**Student:** My die is thinned to 5 µm, and I want to image 10 nm half-period lines with 8 keV X-rays. The wavelength is below the line width, so the beam goes straight through. One transmission function, the projection of the whole die, should do.

**Lecturer:** A short wavelength makes the diffraction angle small. The die also has a depth, over which a small angle acts. We need the phase that builds up along that depth.

Our model is a stack of thin layers with mean refractive index 1. Each layer adds a weak phase modulation, and we keep terms of first order in its strength. The beam travels along $+z$, with time factor $e^{-i\omega t}$ and vacuum wavelength $\lambda$. Lines of half-period $d$ have period $2d$ and spatial frequency $q=1/(2d)$. All phases are in radians.

## Problem 1: Phase gained over a distance

**Lecturer:** A wave has the transverse dependence $e^{2\pi i q x}$. Find its phase relative to the undiffracted wave after a distance $z$, for $\lambda q\ll 1$.

**Solution.** The wave equation fixes the total wave number at $2\pi/\lambda$. The transverse part takes $2\pi q$, which leaves

$$k_z=\sqrt{\left(\frac{2\pi}{\lambda}\right)^2-(2\pi q)^2}=\frac{2\pi}{\lambda}\sqrt{1-\lambda^2q^2}.$$

With $\sqrt{1-s^2}= 1-s^2/2-s^4/8-\dots$ and $s=\lambda q$, the leading terms are

$$k_z\simeq\frac{2\pi}{\lambda}-\pi\lambda q^2 .$$

The undiffracted wave has $k_z=2\pi/\lambda$. The diffracted wave therefore acquires the relative factor

$$e^{-i\pi\lambda q^2z}.$$

**Student:** You dropped the $s^4$ term. Over a long path it could add up.

**Lecturer:** It grows in proportion to $z$, just as the retained term does, so their ratio doesn't depend on the path. That ratio is $(s^4/8)/(s^2/2)=\lambda^2q^2/4$. We'll put in the number at the end.

## Problem 2: What the phase does to the image

**Student:** A phase on a diffracted wave sounds harmless. My lines are still there.

**Lecturer:** Then work out what they look like. A layer at depth $z$ has the transmission $1+i\varphi\cos(2\pi qx)$, with $0<\varphi\ll1$, and is lit by a plane wave at normal incidence. The single-slice model places all layers in one reference plane $z_0$. Find the transmission which that plane must have to reproduce the wave leaving the die, and the relative error of the diffracted part.

**Solution.** Let the exit surface lie at $z_e$. From the layer to the exit, both diffracted orders $\pm q$ gain the factor $e^{-i\pi\lambda q^2(z_e-z)}$. Referring the exit wave to $z_0$ means propagating it back through vacuum, which multiplies these orders by $e^{+i\pi\lambda q^2(z_e-z_0)}$. The exit position cancels from the product:

$$t_{\rm app}(x)=1+i\varphi e^{i\chi}\cos(2\pi qx),\qquad \chi=\pi\lambda q^2(z-z_0).$$

To first order in $\varphi$, its logarithm is

$$\ln t_{\rm app}=i\varphi\cos\chi\,\cos(2\pi qx)-\varphi\sin\chi\,\cos(2\pi qx).$$

The first term is the apparent phase modulation, changed from $\varphi$ to $\varphi\cos\chi$. The second is a modulation of the amplitude, which the layer itself lacks to this order.

The projection has $\chi=0$. The relative error of the diffracted part is therefore

$$\left|e^{i\chi}-1\right|=2\left|\sin\frac{\chi}{2}\right|.$$

**Student:** So the lines lose phase contrast and acquire a false amplitude contrast.

**Lecturer:** Yes, and for small $\chi$ the false contrast has opposite signs in front of and behind the reference plane, because $\sin\chi$ is odd. For a tolerance $0<p\le\pi$, the condition $|\chi|\le p$ keeps the relative error at or below $2\sin(p/2)$.

## Problem 3: The thickness limit

**Student:** I would put the reference plane at the exit surface. That is where the wave leaves.

**Lecturer:** Let the condition decide. The die fills $0\le z\le T$ and may hold lines of half-period $d$ at any depth. Choose $z_0$ so that the largest phase error is as small as possible, and find the greatest thickness for which $|\chi|\le p$ throughout the die.

**Solution.** The phase error grows linearly with $|z-z_0|$. For a plane inside the die, the largest distance is that to the farther surface:

$$\max_z|z-z_0|=\max(z_0,\;T-z_0).$$

One entry rises with $z_0$ and the other falls, so the minimum lies where they are equal, at $z_0=T/2$. A plane outside the die is farther than $T$ from one surface and does worse. The largest distance is thus $T/2$. With $q=1/(2d)$, the phase error at the surfaces has the magnitude

$$\chi_s=\pi\lambda\,\frac{1}{4d^2}\,\frac{T}{2}=\frac{\pi\lambda T}{8d^2}.$$

Setting $\chi_s=p$ gives the thickness limit

$$\boxed{T_{\max}=\frac{8p\,d^2}{\pi\lambda}}$$

With the reference plane at the exit surface, the largest distance would be $T$. The phase error would double and the permitted thickness would halve.

**Student:** I still want to see it with rays. Where does the square of $d$ come from?

**Lecturer:** The diffracted ray leaves at the small angle $\lambda q=\lambda/(2d)$. Over the distance $T/2$ it moves sideways by $\lambda T/(4d)$. Divide this by the line width $d$ and you have $\lambda T/(4d^2)$. One factor of $d$ comes from the angle, the other from the width against which we measure the displacement. The phase error is $\pi/2$ times this ratio.

**Student:** And coarser lines in the same die?

**Lecturer:** They have a smaller $q$ and hence a phase error no larger at any depth. A die that meets the condition for half-period $d$ meets it for all larger half-periods.

## Problem 4: A structure that runs through the die

**Student:** You judge the die by its surfaces. Some of my structures run through its full depth, and their middle sits in the reference plane with no error at all. The average must be better than your worst case.

**Lecturer:** Calculate that average. A line pattern of total phase modulation $\Phi\ll1$ is spread evenly over $0\le z\le T$, with the reference plane at mid-depth. Find its apparent modulation.

**Solution.** A layer of thickness $dz$ contributes $\Phi\,dz/T$. Let $\zeta=z-T/2$. To first order the contributions add:

$$\frac{\Phi_{\rm app}}{\Phi}=\frac1T\int_{-T/2}^{T/2}e^{i\pi\lambda q^2\zeta}\,d\zeta .$$

The imaginary part of the integrand is odd and integrates to zero. Since $\pi\lambda q^2=2\chi_s/T$, the real part gives

$$\frac{\Phi_{\rm app}}{\Phi}=\frac{\sin\chi_s}{\chi_s}=1-\frac{\chi_s^2}{6}+\dots$$

The false amplitude contrast of the front half cancels that of the rear half. What remains is a loss of second order in $\chi_s$.

**Student:** Then I was right.

**Lecturer:** For the evenly spread pattern, yes. A pattern confined to one surface has the error $2\sin(\chi_s/2)$, which starts at first order. Our die may hold lines at any depth, so the condition on the surfaces is the one that covers them.

## Problem 5: A convergent beam

**Student:** You used a plane wave. Ptychography scans a finite probe, and my probe is convergent.

**Lecturer:** That changes the limit. Let the probe contain transverse frequencies $u$ with $|u|\le u_m$, where $\lambda u_m=\sin\theta$ and $\theta$ is the half-angle of convergence. Take these frequencies along the same axis as $q$, and keep $\lambda(u_m+q)\ll1$. Find the new thickness limit if each component has to meet the tolerance $p$.

**Solution.** Let $\Delta=z-z_0$. From the reference plane to the layer, the incident component gains $e^{-i\pi\lambda u^2\Delta}$. The layer scatters it to $u\pm q$. Referring the scattered wave to $z_0$ contributes $e^{+i\pi\lambda(u\pm q)^2\Delta}$. The total phase error is

$$\chi_\pm=\pi\lambda\Delta\left[(u\pm q)^2-u^2\right]=\pi\lambda\Delta\left(q^2\pm2uq\right).$$

Its largest magnitude occurs at a surface, $|\Delta|=T/2$, for $|u|=u_m$ and the sign that makes the two terms add:

$$\chi_{\max}=\frac{\pi\lambda T}{2}\left(q^2+2u_mq\right)=\frac{\pi\lambda T}{8d^2}\left(1+4u_md\right).$$

Setting this equal to $p$ gives

$$T_{\max}(u_m)=\frac{8p\,d^2}{\pi\lambda\,(1+4u_md)}.$$

For $u_m=0$ this is the limit found for the plane wave.

**Student:** What is the extra term physically?

**Lecturer:** A sideways shift. The phase $\pm2\pi\lambda uq\Delta$ displaces the pattern by $\lambda |u\Delta|$. Different probe directions see a layer away from the reference plane at different lateral positions, and a single transmission function has one position for each line.

## Problem 6: The thinned die

**Lecturer:** Now your case: photon energy 8 keV, half-period 10 nm and die thickness 5 µm. We set the tolerance to 0.5 rad. For the convergent probe we take an assumed half-angle of 1 mrad.

1. Find the single-slice limit for plane-wave illumination.
2. Find the phase error and the apparent contrast if the whole die is treated as one slice.
3. Find the finest half-period which one slice of the whole die permits.
4. Find the number of equal slabs that restores the tolerance, for the plane wave and for the convergent probe.

**Solution, part 1.** The wavelength $\lambda=hc/E$ is 0.155 nm. The limit $T_{\max}=8p\,d^2/(\pi\lambda)$ is therefore **822 nm**.

The ratio left over from Problem 1, $\lambda^2q^2/4$, is 1.50 × 10⁻⁵. At the thickness limit, the relative error of a surface pattern, $2\sin(p/2)$, is 0.495. A pattern spread evenly over the depth keeps the fraction $\sin p/p$ of its modulation, which is 0.959.

**Student:** My die is thicker than that. How bad is it if I go ahead anyway?

**Solution, part 2.** For the whole die, $\chi_s=\pi\lambda T/(8d^2)$ is 3.04 rad, which exceeds the tolerance. A surface pattern appears with its phase modulation multiplied by $\cos\chi_s$, which is −0.995. The factor is negative, so the phase contrast is reversed. A pattern spread evenly over the full depth keeps the fraction $\sin\chi_s/\chi_s$, which is 0.0323.

**Student:** So the lines at the surfaces are inverted, and you call that a phase error.

**Lecturer:** It is one, and its cosine has changed sign.

The phase contrast of a surface pattern vanishes at a thickness of 2.58 µm and is reversed beyond it, whereas that of an evenly spread pattern fades without reversing up to the full thickness of the die. The curves show the apparent phase modulation, relative to the true one, against the thickness $T$ treated as one slice, for a half-period of 10 nm, a photon energy of 8 keV, plane-wave illumination and a reference plane at mid-depth. The vertical line marks the single-slice limit for the tolerance of 0.5 rad, where both patterns still keep most of their phase contrast.

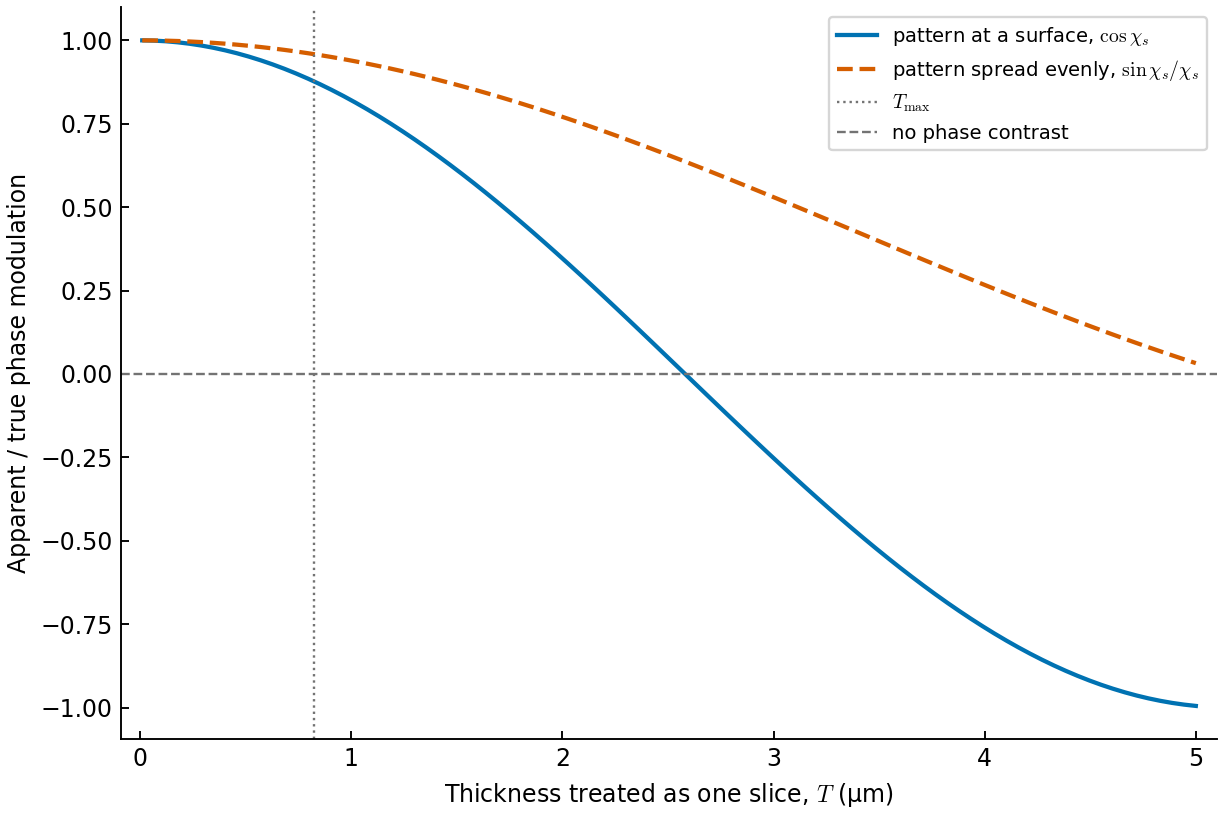

**Solution, part 3.** Solving $\chi_s=p$ for the half-period gives

$$d_{\min}=\sqrt{\frac{\pi\lambda T}{8p}},$$

which is 24.7 nm. One slice of the whole die meets the tolerance for this half-period and coarser ones. Your lines are finer.

**Solution, part 4.** Divide the die into $N$ equal slabs. Each has its own transmission function at its own mid-depth, and the model propagates the wave from one of these planes to the next. A layer is then at most $T/(2N)$ from its reference plane. The condition becomes $T/N\le T_{\max}$, and $N$ is the smallest integer not below $T/T_{\max}$.

For the plane wave this gives 7 slabs. For the convergent probe, $u_m=\sin\theta/\lambda$ lowers the limit to 653 nm, which gives 8 slabs.

**Student:** Could I avoid the slabs by raising the photon energy?

**Lecturer:** Put $\lambda=hc/E$ into the plane-wave limit:

$$T_{\max}=\frac{8p\,d^2E}{\pi hc}.$$

The limit grows in proportion to $E$. For one slice to cover your die at the same half-period and tolerance, the energy must rise by the factor $T/T_{\max}$, to 48.7 keV. At fixed energy, halving the half-period cuts the permitted thickness to one quarter.